APPENDIX. INVARIANCE OF OXIDE LOSS TO THE SOFT-LANDING SWITCH POINT

A.1 Statement

A polysilicon film on a thin oxide is etched in two steps. A fast main step removes most of the film, and a landing step with higher selectivity to oxide removes the rest. Suppose that both steps share one map of relative silicon etch rate, that the switch comes before any oxide is exposed, and that the landing step stops at the moment when the last silicon clears. Then the oxide loss at every point is independent of the switch time and of the absolute silicon rates in both steps. It is fixed by the landing selectivity together with the film thickness profile and the relative rate maps of silicon and oxide.

A.2 Premises and conventions

Let x label the points of the open area, a closed and bounded set X. The film thickness is h(x) > 0. Time t starts with the main step, the switch is at t_s, and full clearing is at T. The following premises are used.

(P1) Removal is vertical and local. The film surface is bare silicon at t = 0, and nothing is removed during the changeover between the steps.

(P2) The silicon etch rate is a(t) m(x) in the main step and b(t) m(x) in the landing step. The functions a and b are continuous and stay above some positive bound. The map m is positive and is the same in both steps. It is normalised to m(x₀) = 1 at a reference point x₀ in X, so a and b are the silicon rates at x₀.

(P3) The oxide etch rate in the landing step is b(t) g(x)/S, with g(x) ≥ 0 and g(x₀) = 1. The selectivity S is thus the silicon rate divided by the oxide rate at x₀. At another point with g(x) > 0 the local selectivity is S m(x)/g(x).

(P4) The functions h, m and g are continuous on X. The ratio h/m then attains its smallest and largest values there.

(P5) The oxide is nowhere etched through.

The map g need not equal m. The two premises on silicon and oxide are separate, and the proof uses the common map for silicon alone.

A.3 Dose in place of time

Define the reference dose D(t) as the time integral of the silicon rate at x₀:

D(t) = ∫₀ᵗ a(t′) dt′ for t ≤ t_s,
D(t) = D_s + ∫ from t_s to t of b(t′) dt′ for t ≥ t_s, (1)

where D_s = D(t_s). The dose is a length: the thickness of silicon that the process would remove at x₀ from a film thick enough not to clear. Since a and b are positive, D increases strictly with t, and each value of D is reached at one time.

While silicon remains at x, its removed depth z(x,t) grows at the rate m(x) dD/dt in either step. Here the common map enters: the same factor m(x) multiplies the dose before and after the switch. Integration from z = 0 at D = 0 gives

z(x,t) = m(x) D(t). (2)

The film clears at x when z = h(x), which means when the dose reaches

u(x) = h(x)/m(x). (3)

Call u(x) the clearing dose. It contains neither t_s nor a nor b. Let u_min and U be its smallest and largest values on X. Oxide is first exposed when D = u_min, and the last silicon clears when D = U. The condition that the switch comes before exposure is therefore

D_s ≤ u_min. (4)

Equality means that exposure begins at the switch itself, with no main-step time on bare oxide. Full clearing is the condition

D(T) = U. (5)

Changing t_s changes the time T at which this dose is reached, but leaves the dose itself at U.

A.4 Oxide loss

Let t_c(x) be the time at which silicon clears at x, so that D(t_c(x)) = u(x). By (4), t_c(x) ≥ t_s for every x. All oxide removal therefore takes place in the landing step, at the rate given by (P3). The oxide loss at full clearing is

L(x) = ∫ from t_c(x) to T of [b(t) g(x)/S] dt. (6)

The factor g(x)/S is independent of time, and b(t) dt = dD in the landing step. Hence

L(x) = [g(x)/S] [D(T) − D(t_c(x))],

and with (3) and (5)

L(x) = [g(x)/S] [U − u(x)]. (7)

This is the result. The right-hand side contains S, g, h and m. It does not contain t_s, D_s, a or b, nor any selectivity of the main step. For a fixed film and fixed maps, L is inversely proportional to S.

The cancellation can be seen directly when a and b are constant. The main step leaves the thickness h(x) − m(x) a t_s, which the landing step clears in the time

τ(x) = [h(x) − m(x) a t_s]/[m(x) b] = u(x)/b − a t_s/b. (8)

The switch time enters through the last term, which is the same at all points. Moving the switch shifts every clearing time in the landing step by one common amount. The differences between clearing times, which set the exposure of the oxide, remain unchanged:

τ(y) − τ(x) = [u(y) − u(x)]/b. (9)

Multiplication by the oxide rate b g(x)/S, with y the last point to clear, returns (7).

When the oxide shares the silicon map, g = m, equation (7) becomes

L(x) = [m(x) U − h(x)]/S. (10)

A.5 What the switch time does change

For constant a and b the total process time follows from a t_s + b (T − t_s) = U:

T = U/b + t_s (1 − a/b). (11)

If a > b, T falls as t_s rises. Within condition (4) the shortest process therefore has t_s = u_min/a. An earlier switch lengthens the process and saves no oxide.

The stopping rule matters. Suppose the landing step has a fixed duration t_l, long enough for full clearing, in place of a stop at full clearing. The final dose is then a t_s + b t_l, and the loss is

L(x) = [g(x)/S] [a t_s + b t_l − u(x)]. (12)

Its derivative with respect to t_s is a g(x)/S, which is positive wherever g(x) > 0. A later switch then costs oxide, because the landing step has not been shortened to match.

An overetch after full clearing can be treated in the same way. Let the landing step continue by a further reference dose E. The upper limit of dose becomes U + E, and

L(x) = [g(x)/S] [U + E − u(x)]. (13)

If E is set as a fixed dose, the loss stays independent of the switch. If the landing step at constant b is extended by a fraction f of its own clearing time, then E = f (U − D_s), and

dL(x)/dD_s = −f g(x)/S. (14)

A later switch now lowers the loss, since it shortens the time of which the fraction is taken. This dependence comes from the overetch rule and is absent at f = 0.

A.6 Two extensions

Depth-dependent rates. Let the relative silicon rate depend on the etched depth as well as on position, through one function m(x,z) that is continuous, positive and common to both steps. Then dz/dD = m(x,z). Separation of variables gives the clearing dose

u(x) = ∫₀ʰ dz/m(x,z), with h = h(x). (15)

This again contains no switch time. If u is continuous on X, equations (4) to (7) follow as before. As a model of a feature of width w whose rate falls with depth, take m = m₀/(1 + z/w), with m₀ the relative rate at its top. Then

u = [h + h²/(2w)]/m₀. (16)

Aspect-ratio dependence of this kind changes the amount of oxide lost, through the spread of u, and preserves the invariance.

Selectivity that varies with cleared area. The set of cleared points at dose D consists of the points with u(x) ≤ D. The cleared area is therefore a function of D, whatever the switch time. Let the landing selectivity depend on this area, so that S is replaced by a positive continuous function σ(D). Equation (6) becomes

L(x) = g(x) ∫ from u(x) to U of dD/σ(D). (17)

The limits and the integrand are free of D_s, so the invariance holds. The silicon rate b may also vary with the cleared area, because (1) admits any positive time dependence.

The case is different if the selectivity depends on the dose delivered since the switch, D − D_s. With the variable q = D − D_s,

L(x) = g(x) ∫ from u(x) − D_s to U − D_s of dq/σ(q), (18)

and differentiation of the two limits gives

dL(x)/dD_s = g(x) [1/σ(u(x) − D_s) − 1/σ(U − D_s)]. (19)

If σ rises after the switch, the bracket is positive for u(x) < U. A later switch then exposes oxide during the less selective start of the landing step. Constant S in (P3) excludes this transient.

A.7 Why the two conditions are needed

Different silicon maps. Let the main step keep the map m(x), and let the landing step have another positive continuous map n(x), with n(x₀) = 1. The film left at the switch is h(x) − m(x) D_s. The landing dose that clears it is

v(x) = [h(x) − m(x) D_s]/n(x). (20)

Let y be the last point to clear throughout some interval of D_s that satisfies (4). The loss is

L(x) = [g(x)/S] [v(y) − v(x)]. (21)

With k(x) = m(x)/n(x), its derivative is

dL(x)/dD_s = [g(x)/S] [k(x) − k(y)]. (22)

For g(x) > 0 the loss is constant on the interval if and only if k(x) = k(y). If g is positive throughout X, invariance at every point requires k to be constant. Its value at x₀ is 1, so n = m. The common map is thus a necessary condition as well as a sufficient one under these premises.

The sign of (22) has a direct meaning. If the main step favours x over y more strongly than the landing step does, then k(x) > k(y), and a longer main step widens the difference in clearing dose. The loss at x rises.

A switch after exposure. Return to the common map m, and let u_min < D_s ≤ U. Let the oxide rate in the main step be a(t) g_m(x)/S_m, with g_m(x₀) = 1. At a point with u(x) < D_s, the main step acts on oxide over the dose D_s − u(x), and the landing step acts over U − D_s. Therefore

L(x) = [g_m(x)/S_m] [D_s − u(x)] + [g(x)/S] [U − D_s]. (23)

Subtraction of (7) gives the excess loss

ΔL(x) = [g_m(x)/S_m − g(x)/S] [D_s − u(x)]. (24)

The excess is positive when the main step removes more oxide per unit reference dose than the landing step. Points with u(x) ≥ D_s are still covered by silicon at the switch, and their loss remains that of (7). Condition (4) makes the main-step oxide rate drop out at every point.

A.8 Numerical illustration: CF₄/Cl₂ main etch, HBr/O₂ landing on a thin oxide

Consider a model wafer with a polysilicon film of thickness h₀ = 100 nm at its centre, on 5 nm of oxide. The main step uses CF₄/Cl₂ and the landing step HBr/O₂. The rates, maps and selectivities below are assumed parameters of the model.

Let ρ be the radius divided by the wafer radius, and take the centre as x₀. The assumed profiles are

h(ρ) = h₀ (1 + βρ²), with β = 0.02,
m(ρ) = 1 − αρ², with α = 0.06.

The film is thicker and etches more slowly towards the edge. The oxide is assumed to share the map, g = m. The assumed silicon rates at the centre are a = 2.5 nm/s in the main step and b = 1 nm/s in the landing step. The assumed landing selectivity is S = 50.

With s = ρ², the clearing dose is u = h₀ (1 + βs)/(1 − αs). Its derivative,

du/ds = h₀ (α + β)/(1 − αs)², (25)

is positive. The centre clears first, at u_min = h₀, and the edge clears last, at

U = h₀ (1 + β)/(1 − α) = 109 nm. (26)

Condition (4) requires t_s ≤ h₀/a = 40 s. Insertion in (10) gives

L(ρ) = (h₀/S) [(α + β)/(1 − α)] (1 − ρ²). (27)

The largest loss is at the centre, L(0) = 0.170 nm, which leaves 4.83 nm of oxide there. The mean over the wafer area is ∫₀¹ L(ρ) 2ρ dρ = L(0)/2 = 0.0851 nm.

Three switch times can now be followed step by step, without use of (27). For each one, the film left by the main step is divided by the local landing rate. The difference between the edge and centre clearing times is then multiplied by the oxide rate at the centre, b/S.

Switch at 20 s:
film left: 50 nm at the centre, 55 nm at the edge;
landing time to clear: 50 s at the centre, 58.5 s at the edge;
total time: 78.5 s;
oxide loss at the centre: 0.170 nm.

Switch at 28 s:
film left: 30 nm at the centre, 36.2 nm at the edge;
landing time to clear: 30 s at the centre, 38.5 s at the edge;
total time: 66.5 s;
oxide loss at the centre: 0.170 nm.

Switch at 36 s:
film left: 10 nm at the centre, 17.4 nm at the edge;
landing time to clear: 10 s at the centre, 18.5 s at the edge;
total time: 54.5 s;
oxide loss at the centre: 0.170 nm.

The landing time and the total time change, and the oxide loss does not. To bring the loss at the centre down to 0.1 nm with the same film and maps, the selectivity must be S = (U − h₀)/L(0) = 85.1. No switch time that satisfies (4) can take its place.

The same model shows what happens when a condition is dropped. Let the switch come at 42 s, after the centre has cleared, and let the assumed main-step selectivity at the centre be S_m = 5. Equation (23) then gives a loss of 1.07 nm at the centre.

Next, keep the switch before exposure but give the landing step its own assumed silicon map, n(ρ) = 1 − νρ² with ν = 0.02. The oxide rate at the centre stays b/S. In (20) the numerator rises with ρ and the denominator falls, so the edge still clears last. Equation (21) gives a loss at the centre of 0.122 nm for the switch at 20 s and 0.155 nm for the switch at 36 s. The rise agrees with the sign of (22), since k(0) = 1 exceeds k(1) = (1 − α)/(1 − ν) = 0.959.

Finally, restore the common map and extend the landing step by the fraction f = 0.5 of its clearing time. By (13), the loss at the centre is 0.755 nm for the switch at 20 s and 0.355 nm for the switch at 36 s. With an overetch of fixed dose E, the two losses would both equal (U + E − h₀)/S.

The switch time t_s is varied in the plot of the oxide loss at the centre, with the film profile, a = 2.5 nm/s, b = 1 nm/s, S = 50 and S_m = 5 held fixed; the different landing map has ν = 0.02 and the overetch has f = 0.5. Up to t_s = 40 s, the loss stays at 0.170 nm for the common map with a stop at full clearing, while it rises slowly with the different landing map and falls with the proportional overetch. Beyond this limit the main step reaches the oxide, and all three curves rise steeply.

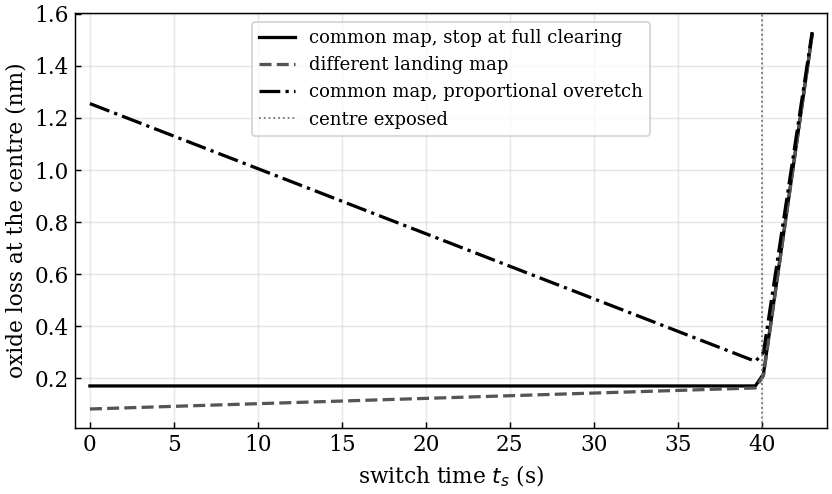

